\section{Logarithmic self-limiting development of hydrogen silsesquioxane}

\subsection{Variables and the law}

A model film of hydrogen silsesquioxane, with repeat unit $\mathrm{HSiO_{3/2}}$, is in contact with an aqueous developer that contains 2.38 percent tetramethylammonium hydroxide by mass. Time $t$ runs from first contact. The thickness already removed is $h(t)$, with $h(0)=0$, and the removal rate is $v=dh/dt$. The film has initial thickness $d$, so the equations below apply for $0\le h\le d$. Film and developer are uniform along the surface, which leaves depth as the one spatial coordinate.

Two constants describe development. The initial rate is $v_0>0$, and the length $h_0>0$ is the removed thickness over which the rate falls by the factor $\exp(1)$:
\begin{equation}
v=v_0\exp\left(-\frac{h}{h_0}\right).
\label{eq:rate}
\end{equation}
The law to be derived is
\begin{equation}
h(t)=h_0\ln\left(1+\frac{t}{\tau}\right),\qquad \tau=\frac{h_0}{v_0}.
\label{eq:law}
\end{equation}
Here $\ln$ is the natural logarithm, and $\tau$ is the time in which the initial rate, if held constant, would remove the thickness $h_0$.

Two mechanisms are treated separately. In the first, negative charge accumulates at the receding surface and repels hydroxide; the law follows from a differential equation. In the second, crosslinking closes sites at which the developer can attack; the law follows from adding the removal times of successive layers.

\subsection{First derivation: surface charge and separation of variables}

\paragraph{Charge left at the surface.} The model takes hydroxide to convert hydride sites into silanolate sites,
\begin{equation}
\equiv\!\mathrm{Si{-}H}+\mathrm{OH^-}\longrightarrow\ \equiv\!\mathrm{Si{-}O^-}+\mathrm{H_2}.
\label{eq:silanolate}
\end{equation}
Most of the silanolate formed is assumed to leave with the dissolved material. A fixed number $n_q$ of charged sites per unit volume of removed film stays at the receding surface. Removal of a thickness $h$ from an area $A$ therefore leaves $n_qAh$ negative elementary charges on that area. With $e>0$ the elementary charge and with an initially uncharged surface, the surface charge density is
\begin{equation}
\sigma=-e\,n_q h.
\label{eq:sigma}
\end{equation}

\paragraph{Potential at the surface.} The compensating positive charge, carried by tetramethylammonium ions, is placed in a plane at distance $\delta$ from the film surface. The gap between the two charged planes has relative permittivity $\varepsilon_r$. The film interior and the developer beyond the ion plane are field-free. Gauss's law then gives a field of magnitude $|\sigma|/(\varepsilon_r\varepsilon_0)$ in the gap. Relative to the bulk developer, the surface potential is
\begin{equation}
\psi=\frac{\sigma\delta}{\varepsilon_r\varepsilon_0}
=-\frac{e\,n_q\delta}{\varepsilon_r\varepsilon_0}\,h .
\label{eq:psi}
\end{equation}
The potential is negative because the charge fixed to the film is negative, and its magnitude grows in proportion to the removed thickness.

\paragraph{Hydroxide at the surface.} Hydroxide is assumed to exchange between the bulk and the surface fast enough to keep Boltzmann equilibrium. An ion of charge $-e$ has electrostatic energy $-e\psi$ at the surface. If $c_b$ is the bulk hydroxide concentration, the surface concentration is
\begin{equation}
c_s=c_b\exp\left(\frac{e\psi}{k_BT}\right).
\label{eq:boltzmann}
\end{equation}
Since $\psi<0$ for $h>0$, this concentration lies below $c_b$. The removal rate is taken to be of first order in surface hydroxide, $v=\kappa c_s$, with a constant $\kappa$. Substitution of \eqref{eq:psi} and \eqref{eq:boltzmann} gives
\begin{equation}
v=\kappa c_b\exp\left(-\frac{e^2n_q\delta}{\varepsilon_r\varepsilon_0k_BT}\,h\right).
\label{eq:micro}
\end{equation}
This is \eqref{eq:rate}, with
\begin{equation}
v_0=\kappa c_b,\qquad
h_0=\frac{\varepsilon_r\varepsilon_0k_BT}{e^2n_q\delta}.
\label{eq:h0}
\end{equation}
At $h=h_0$ the surface potential is $-k_BT/e$. A larger density of retained charge shortens $h_0$, and a larger permittivity of the gap lengthens it.

\paragraph{Integration.} Equation \eqref{eq:rate} separates into a function of $h$ and a function of $t$:
\begin{equation}
\exp\left(\frac{h}{h_0}\right)dh=v_0\,dt.
\label{eq:separated}
\end{equation}
Integration from the state $(h,t)=(0,0)$ to the state $(h,t)$ gives
\begin{equation}
h_0\left[\exp\left(\frac{h}{h_0}\right)-1\right]=v_0t.
\label{eq:integrated}
\end{equation}
Division by $h_0$, addition of 1 and the natural logarithm produce \eqref{eq:law}. Differentiation of \eqref{eq:law} gives the rate as a function of time,
\begin{equation}
v(t)=\frac{v_0}{1+t/\tau}.
\label{eq:ratetime}
\end{equation}
From \eqref{eq:law}, $\exp(-h/h_0)=1/(1+t/\tau)$, so \eqref{eq:ratetime} agrees with \eqref{eq:rate}. The solution also satisfies $h(0)=0$.

The rate tends to zero at long times, whereas the logarithm has no upper bound. Development is thus self-limiting in its rate, and a film of finite thickness still clears at a finite time.

\paragraph{Thickness per decade.} Let $s=t/\tau$. Between $t$ and $10t$ the thickness removed is
\begin{equation}
\Delta h=h(10t)-h(t)=h_0\ln\frac{1+10s}{1+s}.
\label{eq:decade}
\end{equation}
The fraction can be rewritten by use of $1+10s=10(1+s)-9$:
\begin{equation}
\Delta h=h_0\ln 10+h_0\ln\left[1-\frac{9}{10(1+s)}\right].
\label{eq:shortfall}
\end{equation}
The second term is negative and rises towards zero as $s$ increases. Each later decade therefore removes more than the one before it, but less than $h_0\ln10$, and
\begin{equation}
\lim_{t\to\infty}\Delta h=h_0\ln 10 .
\label{eq:decadelimit}
\end{equation}
The numerical factor $\ln10$ is 2.303. The shortfall from this limit is at most a fraction $f$ of $h_0\ln10$ when the square bracket in \eqref{eq:shortfall} is at least $10^{-f}$, that is, when
\begin{equation}
\frac{t}{\tau}\ \ge\ \frac{9}{10\,(1-10^{-f})}-1 .
\label{eq:onset}
\end{equation}
For a tolerance of 1 percent the right-hand side is 38.5.

\subsection{Second derivation: crosslinking and a geometric series}

\paragraph{Layers and accessible sites.} This derivation uses neither a surface potential nor a differential equation. The film is divided into layers of thickness $a$, numbered $j=0,1,2,\dots$ from the original surface. Layer $j$ is removed completely before layer $j+1$ is attacked. A fraction $\theta_j$ of the potential attack sites in layer $j$ is accessible to the developer, and $\theta_0=1$.

While one layer dissolves, crosslinking acts on the next. The model represents it by condensation of a silanolate site with a hydride site,
\begin{equation}
\equiv\!\mathrm{Si{-}O^-}+\mathrm{H{-}Si}\!\equiv\ +\ \mathrm{H_2O}
\longrightarrow\ \equiv\!\mathrm{Si{-}O{-}Si}\!\equiv\ +\ \mathrm{H_2}+\mathrm{OH^-}.
\label{eq:condense}
\end{equation}
The new bridges close a fixed fraction $p$ of the sites that would otherwise remain accessible, where $0<p<1$. The closure is inherited by each deeper layer, so
\begin{equation}
\theta_{j+1}=(1-p)\theta_j,\qquad \theta_j=(1-p)^j .
\label{eq:theta}
\end{equation}

\paragraph{Time for one layer.} Let $N_s$ be the number of potential attack sites per unit area in a layer. Each accessible site supports successful attacks at the mean frequency $\nu$, and removal of the layer requires $N_a$ successful attacks per unit area. The accessible number is held at $N_s\theta_j$ while layer $j$ dissolves. The attacks are numerous enough to be described by their mean rate, so layer $j$ takes the time
\begin{equation}
\Delta t_j=\frac{N_a}{\nu N_s\theta_j}
=\frac{a}{u}\,(1-p)^{-j},\qquad u=\frac{a\nu N_s}{N_a}.
\label{eq:layertime}
\end{equation}
The speed $u$ is the removal rate in the first layer. Each following layer takes longer than its predecessor by the same factor
\begin{equation}
g=\frac{1}{1-p}>1 .
\label{eq:g}
\end{equation}

\paragraph{Sum over layers.} The time needed to remove $n$ layers is a finite geometric series:
\begin{equation}
t_n=\frac{a}{u}\sum_{j=0}^{n-1}g^j
=\frac{a}{u}\,\frac{g^n-1}{g-1}.
\label{eq:series}
\end{equation}
The sum follows when the series is multiplied by $g$ and the original series is subtracted, since every term cancels except $g^n$ and $-1$. The removed thickness at $t_n$ is $h_n=na$. Define a length by
\begin{equation}
h_0=\frac{a}{\ln g}=-\frac{a}{\ln(1-p)} ,
\label{eq:h0layer}
\end{equation}
so that $g^n=\exp(h_n/h_0)$. Solving \eqref{eq:series} for $h_n$ gives
\begin{equation}
h_n=h_0\ln\left[1+\frac{(g-1)u}{a}\,t_n\right].
\label{eq:discretelaw}
\end{equation}
This is the logarithmic law at the end of every layer, with
\begin{equation}
\tau=\frac{a}{(g-1)u},\qquad
v_0=\frac{h_0}{\tau}=u\,\frac{\exp(a/h_0)-1}{a/h_0}.
\label{eq:v0layer}
\end{equation}
The constant $v_0$ exceeds $u$ because a continuously falling rate must start above its average over the first layer.

\paragraph{Between layer ends and in the continuum.} Within a layer the removed thickness grows linearly with time. The linear segment and the logarithmic curve both rise from $ja$ to $(j+1)a$ during the same interval. At any time in that interval they therefore differ by less than $a$.

The continuum follows when $a\to0$ with $h_0$ and $u$ fixed. The closed fraction per layer is then $p=1-\exp(-a/h_0)$, and the number of layers in a thickness $h$ is $n=h/a$. Equation \eqref{eq:series} becomes
\begin{equation}
t=\lim_{a\to0}\frac{a}{u}\,
\frac{\exp(h/h_0)-1}{\exp(a/h_0)-1}
=\frac{h_0}{u}\left[\exp\left(\frac{h}{h_0}\right)-1\right].
\label{eq:continuum}
\end{equation}
In the same limit $v_0\to u$ by \eqref{eq:v0layer}. Inversion of \eqref{eq:continuum} gives \eqref{eq:law} at every depth.

\paragraph{Thickness per decade from layer counting.} Equations \eqref{eq:series} and \eqref{eq:v0layer} combine into
\begin{equation}
t_n+\tau=\tau g^n .
\label{eq:shifted}
\end{equation}
Removal of $m$ more layers multiplies the shifted time $t+\tau$ by $g^m$. In the continuum, a tenfold increase of $t+\tau$ thus removes the thickness $h_0\ln10$ from any starting depth. A tenfold increase of $t$ itself multiplies $t+\tau$ by $(10t+\tau)/(t+\tau)$, which is smaller than 10 and tends to 10 for $t/\tau\to\infty$. This reproduces the bound and the limit found in the first derivation.

\subsection{A worked model film}

Consider a film of thickness 60 nm at 298 K. For the charge mechanism, the assumed parameters are a retained site density $n_q$ of 4 × 10¹⁸ cm$^{-3}$, a gap permittivity $\varepsilon_r$ of 10, a gap width $\delta$ of 0.4 nm and an initial rate $v_0$ of 2 nm/s. Equation \eqref{eq:h0} gives $h_0$ = 8.87 nm, and hence $\tau$ = 4.43 s. The limiting removal per decade is 20.4 nm. These are results of the model film.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $h$ (nm) & $v$ (nm/s) & removed since previous row (nm)\\
\hline
1 & 1.80 & 1.63 & --\\
10 & 10.5 & 0.614 & 8.66\\
100 & 28.0 & 0.0849 & 17.6\\
1000 & 48.1 & 0.00883 & 20.1\\
\hline
\end{tabular}
\end{center}

The last column rises towards the limiting value from below, as \eqref{eq:shortfall} requires. By \eqref{eq:onset}, a decade that starts at or after 171 s and ends before the film clears removes the limiting thickness to within 1 percent.

Setting $h=d$ in \eqref{eq:integrated} gives the clearing time
\begin{equation}
t_d=\tau\left[\exp\left(\frac{d}{h_0}\right)-1\right],
\label{eq:clear}
\end{equation}
which is 3840 s. At the constant rate $v_0$ the film would clear in 30 s. The first half of the film takes 126 s and the second half 3710 s. Their ratio is $\exp[d/(2h_0)]$, because each increment of the second half dissolves more slowly by this factor than the corresponding increment of the first. At clearing, \eqref{eq:psi} gives a surface potential of −174 mV.

Setting $h=d$ in \eqref{eq:integrated} picks out the time at which the logarithmic curve in the figure reaches its plateau, where the film has cleared. The removed thickness is plotted against developer time for the model film, with $d$ = 60 nm, $h_0$ = 8.87 nm and $v_0$ = 2 nm/s, beside removal at the constant rate $v_0$. The two curves start close together, but the logarithmic one falls behind and approaches a straight line on the logarithmic time axis, so it clears the film about two decades later.

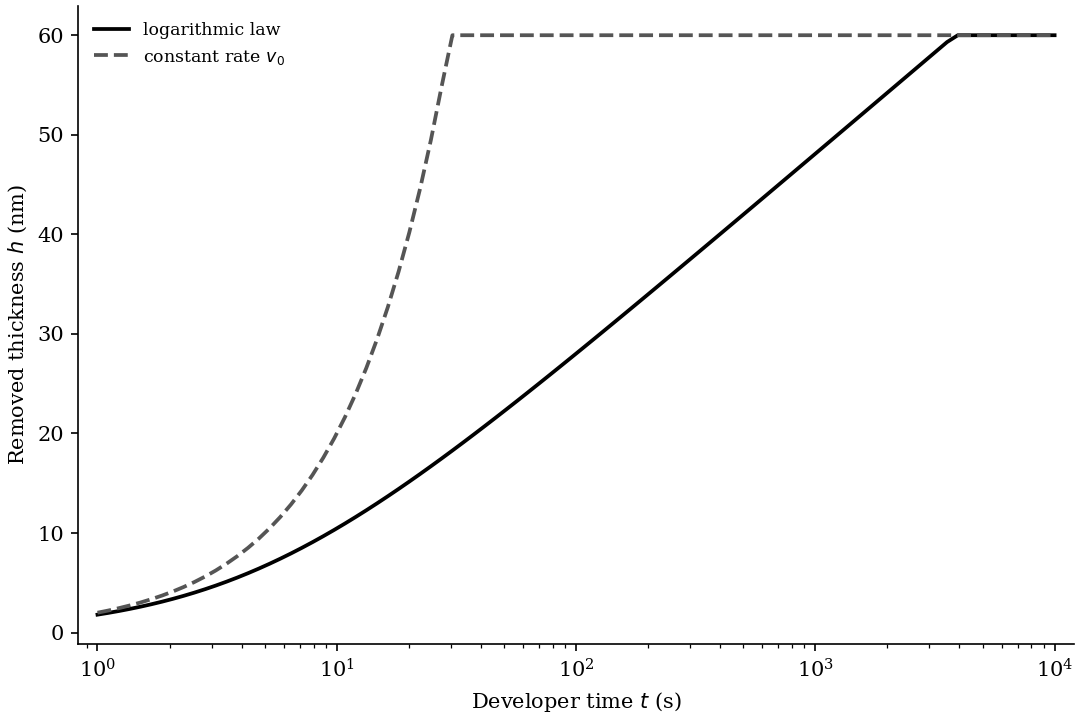

The crosslinking mechanism can produce the same $h_0$ and $v_0$. For an assumed layer thickness $a$ of 0.5 nm, \eqref{eq:h0layer} requires a closed fraction $p$ of 5.48 percent per layer, and \eqref{eq:v0layer} requires a first-layer rate $u$ of 1.94 nm/s. The direct sum of 40 layer times is 37.8 s. Insertion of this time into \eqref{eq:law} returns 20 nm, the combined thickness of those layers.

\subsection{What each route assumes}

\paragraph{Shared premises.} Both routes assume a film whose initial composition does not vary with depth, a constant temperature and a bulk developer of constant composition. Transport of reactants and products does not limit the rate. Removed material does not redeposit. The history of development enters through the removed thickness, so a pause that changes neither surface charge nor crosslinking leaves the later rate at a given $h$ unchanged.

\paragraph{Premises of the charge route.} The first route assumes that
\begin{itemize}
\item the surface is initially uncharged, and each removed volume leaves the same number of charged sites;
\item these charges neither dissolve nor become neutralised during development;
\item the compensating ions lie in one plane, with $\delta$ and $\varepsilon_r$ independent of charge;
\item hydroxide at the surface is in Boltzmann equilibrium with the bulk;
\item removal is of first order in surface hydroxide, with constant $\kappa$.
\end{itemize}
The first three premises make the potential linear in $h$. The last two convert this linear potential into an exponential rate. If $\kappa$, $n_q$, $\delta$ and $\varepsilon_r$ are also independent of $c_b$, then $h_0$ does not depend on developer concentration and $v_0$ is proportional to it. The removed thickness then depends on concentration and time through the product $c_bt$, so a tenfold higher concentration has the same effect on $h$ as a tenfold longer time.

\paragraph{Premises of the crosslinking route.} The second route assumes that
\begin{itemize}
\item layers dissolve in sequence, with equal thickness and equal numbers of potential attack sites;
\item crosslinking closes the same fraction of the remaining accessible sites for each layer removed;
\item closed sites do not reopen, and their closure is passed to deeper layers;
\item the accessible fraction is constant while a layer dissolves;
\item the attack frequency per accessible site is constant, and its mean describes the removal.
\end{itemize}
The second and third premises make the accessible fraction geometric in layer number. The other premises make the time per layer inversely proportional to that fraction. Closure is tied to layers removed and not to elapsed time: a fixed closure probability per unit time would give slow layers a larger closed fraction and break the geometric series.

\paragraph{A test that separates the mechanisms.} A single curve $h(t)$ can fix $h_0$ and $v_0$, but in the continuum both mechanisms give the same curve. An interrupted development distinguishes the model mechanisms. Let the total developer time $t$ be divided into two equal parts by a rinse that removes all accumulated surface charge and leaves the crosslinks and the remaining film unchanged.

In the charge mechanism, the second part starts again at $v_0$. The total removed thickness is
\begin{equation}
h_{\mathrm{reset}}=2h_0\ln\left(1+\frac{t}{2\tau}\right).
\label{eq:reset}
\end{equation}
Subtraction of the uninterrupted result gives
\begin{equation}
h_{\mathrm{reset}}-h(t)=h_0\ln\left[1+\frac{s^2}{4(1+s)}\right]>0,
\qquad s=\frac{t}{\tau}.
\label{eq:gain}
\end{equation}
In the crosslinking mechanism the accessible fraction survives the rinse, and the total remains $h(t)$. For 100 s of total developer time, the model film loses 44.5 nm if charge controls the rate and 28.0 nm if crosslinking controls it. The rinse thus tests which quantity carries the memory of the thickness already removed.